## Appendix: Cone-averaged blue shift of an on-pixel interference filter

### Premises and conventions

An interference filter lies flat on a pixel of a multispectral sensor and faces air. The polar angle $\theta$ is measured in air from the filter normal. A ray at angle $\theta$ meets a passband centred at

$$
\lambda(\theta)=\lambda_0\sqrt{1-\frac{\sin^2\theta}{n_\mathrm{eff}^2}},
\tag{A1}
$$

where $\lambda_0$ is the centre at normal incidence and $n_\mathrm{eff}>1$ is a constant effective index. The following premises hold throughout.

1. The light fills a circular cone of half-angle $\Theta<45^\circ$ about the normal, with the same radiance $L$ in every direction of the cone.
2. The spectral radiance is constant across the passband.
3. Tilt displaces the passband and leaves its shape and height unchanged. The transmission is $g(\lambda-\lambda(\theta))$ for both polarisations, and $g$ is symmetric about zero.
4. The photodiode signal is proportional to the transmitted flux, with a factor that depends on neither angle nor wavelength.

The *mean passband* $\bar\lambda$ is the centroid in wavelength of the cone-averaged transmission. A *shift* is a wavelength minus $\lambda_0$, so a blue shift is negative. The *spread* is the full range of the centres $\lambda(\theta)$ within the cone. The f-number $N$ is defined by $\sin\Theta=1/(2N)$.

The setting is a filter of width $w=$ 10 nm with $\lambda_0=$ 550 nm, lit at f/4. The effective index is an assumed model parameter, $n_\mathrm{eff}=$ 1.7. The half-angle is then 7.18°.

### An incorrect attempt

**The derivation in this block is wrong, and so is its result.**

> **(W1)** For small angles, (A1) gives the shift of a single ray as
> $$\lambda(\theta)-\lambda_0\simeq-\frac{\lambda_0\theta^2}{2n_\mathrm{eff}^2}.$$
>
> **(W2)** The flux that reaches the filter between $\theta$ and $\theta+d\theta$ is proportional to $\sin\theta\cos\theta\,d\theta$. This weight grows with $\theta$ up to the edge of the cone.
>
> **(W3)** The marginal rays therefore carry the greatest weight, and the mean over the cone is the value at its edge: $\bar\lambda=\lambda(\Theta)$.
>
> **(W4)** The mean passband is thus shifted by
> $$\bar\lambda-\lambda_0\simeq-\frac{\lambda_0\Theta^2}{2n_\mathrm{eff}^2}.$$
>
> In the setting, (A1) at the marginal angle gives a mean shift of −1.489 nm and a mean passband at 548.51 nm.

### The symptom

The claimed mean coincides with the shortest centre in the cone. By (A1), $\lambda(\theta)$ falls strictly as $\theta$ grows from zero to $\Theta$, so every ray inside the margin has a centre longer than $\lambda(\Theta)$. These rays carry positive flux. A weighted mean of values that lie above a bound, apart from a set of zero weight, must itself lie above that bound. Hence $\bar\lambda>\lambda(\Theta)$, which contradicts (W3).

The rule also contradicts itself when the cone is divided. Let $\delta$ be the magnitude of the shift that (W4) assigns to the full cone, and work to leading order in $\Theta^2$. An inner cone with half the value of $\sin^2\Theta$ receives half the flux, because integration of the weight in (W2) gives a flux proportional to $\sin^2\Theta$. Applied to this inner cone, (W4) gives a mean shift of magnitude $\delta/2$. The remaining ring carries the other half of the flux, and none of its rays is shifted by more than $\delta$. The magnitude for the full cone can therefore be at most

$$
\frac12\cdot\frac{\delta}{2}+\frac12\cdot\delta=\frac34\,\delta ,
$$

whereas (W4) demands $\delta$.

### The faulty line

The fault is in (W3). Lines (W1) and (W2) are correct under the premises. The weight does have its largest value at the margin, but the position of the maximum of a weight does not determine a mean. The mean requires the integral of the shift times the weight, divided by the integral of the weight. Line (W3) replaces this quotient by the integrand's shift at one end of the interval.

### The mended derivation

**Reduction to the centres.** For each angle, the transmission $g(\lambda-\lambda(\theta))$ has its centroid at $\lambda(\theta)$, since $g$ is symmetric. Its area is the same at every angle. The centroid of the cone-averaged transmission is therefore the flux-weighted mean of $\lambda(\theta)$.

**The weight.** Radiance $L$ in the solid angle $\sin\theta\,d\theta\,d\varphi$ contributes $L\cos\theta\sin\theta\,d\theta\,d\varphi$ to the irradiance. Integration over the azimuth $\varphi$ gives

$$
dE=2\pi L\sin\theta\cos\theta\,d\theta=\pi L\,d(\sin^2\theta).
\tag{A2}
$$

Introduce

$$
x=\frac{\sin^2\theta}{n_\mathrm{eff}^2},\qquad
u=\frac{\sin^2\Theta}{n_\mathrm{eff}^2}.
$$

By (A2), the flux is distributed uniformly in $x$ between $0$ and $u$.

**The mean.** Write the relative blue shift of one ray as $D(x)=1-\sqrt{1-x}$, so that its centre is $\lambda_0[1-D(x)]$. The relative blue shift of the mean is

$$
M(u)=\frac1u\int_0^u D(x)\,dx
=1-\frac{2}{3u}\left[1-(1-u)^{3/2}\right],
\tag{A3}
$$

and $\bar\lambda-\lambda_0=-\lambda_0M(u)$. This expression contains no small-angle expansion.

**Small cones.** To first order, $D(x)\simeq x/2$. The mean of $x$ over a uniform distribution from $0$ to $u$ is $u/2$, so $M(u)\simeq u/4$. With $\sin^2\Theta\simeq\Theta^2$,

$$
\boxed{\;\bar\lambda-\lambda_0\simeq-\frac{\lambda_0\Theta^2}{4n_\mathrm{eff}^2},
\qquad
\lambda_0-\lambda(\Theta)\simeq\frac{\lambda_0\Theta^2}{2n_\mathrm{eff}^2}\;}
\tag{A4}
$$

The first expression is the shift of the mean passband, and the second is the spread of the centres. The attempt reported the spread, with a minus sign, as the mean shift.

**A bound on the slip.** The factor of two between the marginal and the mean shift can be bounded without the expansion. The second derivative $D''(x)=\tfrac14(1-x)^{-3/2}$ is positive, so $D$ is convex. For $0<x<u$ it lies above its tangent at the origin and below its chord from the origin to $u$:

$$
\frac{x}{2}<D(x)<\frac{x}{u}\,D(u).
$$

Averaging over the uniform distribution in $x$ gives

$$
\frac u4<M(u)<\frac{D(u)}2 .
\tag{A5}
$$

Under the stated premises, the marginal shift is thus more than twice the mean shift in magnitude for every cone of non-zero angle.

### Size of the error in the setting

The values below follow from (A1) and (A3) with the assumed effective index. They belong to this model filter.

| Quantity | Incorrect attempt | Mended result |
|---|---:|---:|
| Shift of the mean passband (nm) | −1.489 | −0.744 |
| Mean passband (nm) | 548.51 | 549.26 |

The attempt places the mean passband too far to the blue by 0.745 nm, which is 7.45% of the filter width. The spread of the centres is 1.489 nm. The small-cone formula in (A4) gives a mean shift of −0.747 nm, which agrees with (A3) to within one per cent.

**Dependence on the f-number.** To leading order, the error equals $\lambda_0u/4$. With $\sin\Theta=1/(2N)$ it becomes

$$
\Delta\lambda_\mathrm{err}\simeq\frac{\lambda_0}{16N^2n_\mathrm{eff}^2}.
\tag{A6}
$$

Halving the f-number multiplies this error by four. For the model filter, (A6) reaches one tenth of the filter width at f/3.45.

How does the error of the attempt change as the cone widens? The plot shows the mean shift from (A3) and the marginal shift that the attempt puts in its place, both against $N$, with $\lambda_0=$ 550 nm and $n_\mathrm{eff}=$ 1.7 held fixed. The vertical gap between the curves is the error, which is small at large $N$ and widens steeply towards small $N$.

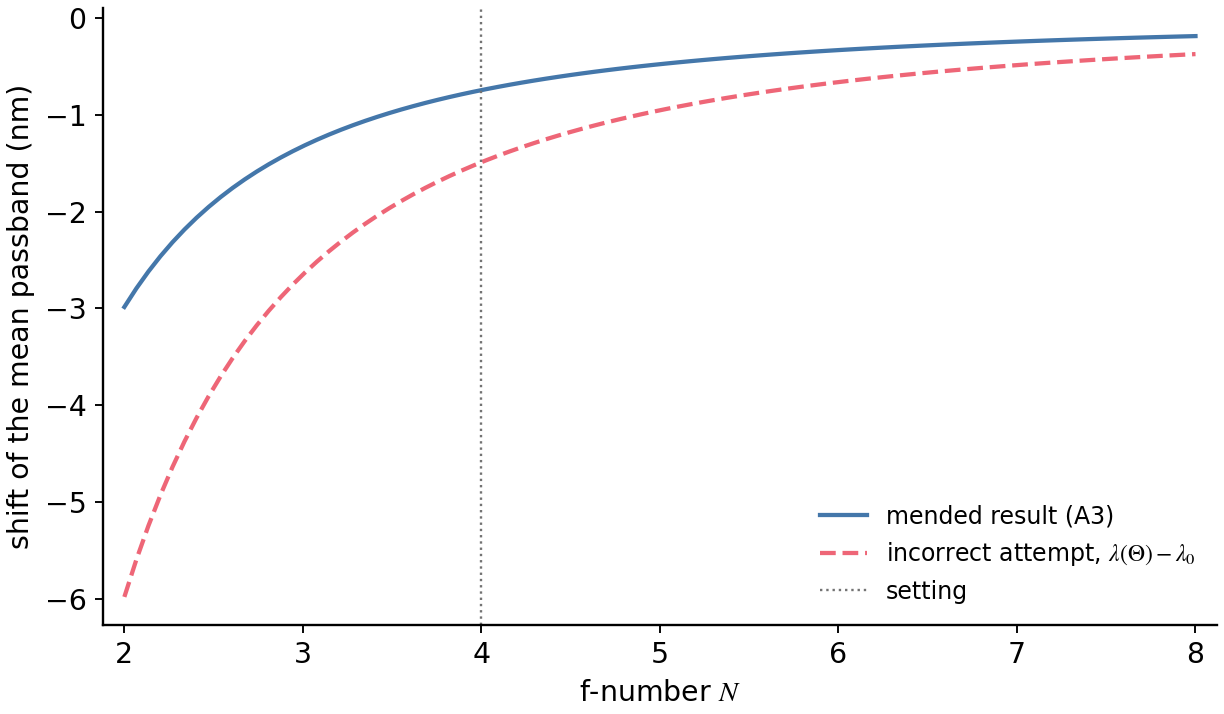

**Effect on a corrected design.** Suppose the normal-incidence centre is to be moved so that the mean passband falls at 550 nm at the same f-number. Equation (A3) requires a normal-incidence centre of

$$
\lambda_0'=\frac{\lambda_0}{1-M(u)},
$$

which is 550.75 nm. The attempt would instead prescribe $\lambda_0/\sqrt{1-u}$, or 551.49 nm. By (A3), a filter made to that prescription has its mean passband 0.747 nm to the red of the target. The slip turns the correction into an overcorrection.

**Effect at the band edges.** Let $g$ now be a rectangle of width $w$ and height $T_0$. In the setting, the spread is smaller than $w$. Consider the two wavelengths

$$
\lambda_\pm=\lambda_0\sqrt{1-\frac u2}\pm\frac w2 .
\tag{A7}
$$

At $\lambda_+$, a ray is transmitted if its centre is longer than $\lambda_0\sqrt{1-u/2}$, which means $x<u/2$. The opposite edge of the rectangle excludes no ray, because the spread is smaller than $w$. Since the flux is uniform in $x$, half of it passes, and the cone-averaged transmission is $T_0/2$. At $\lambda_-$, the rays with $x>u/2$ pass, and the transmission is again $T_0/2$. The full width at half maximum therefore remains $w$.

The attempt, read as a rectangle displaced to $\lambda(\Theta)$, predicts something else at both points. Its red edge lies at $\lambda(\Theta)+w/2<\lambda_+$, so it predicts zero transmission at $\lambda_+$. Its blue edge lies at $\lambda(\Theta)-w/2<\lambda_-$, so it predicts the full $T_0$ at $\lambda_-$. In the setting, these two wavelengths are 554.26 nm and 544.26 nm. For a narrow spectral line at either of them, the prediction is wrong by half the peak transmission.

**Effect on the root-mean-square width.** To leading order, the centres are distributed uniformly over the spread $\Delta=\lambda_0u/2$, and their variance is $\Delta^2/12$. The rectangle itself has variance $w^2/12$. The cone-averaged transmission is the convolution of the two distributions, so the variances add:

$$
\sigma^2=\frac{w^2+\Delta^2}{12}.
\tag{A8}
$$

The root-mean-square width grows by 1.1% in the setting. The cone thus displaces the centroid in first order in $\Delta/w$ and changes the root-mean-square width in second order.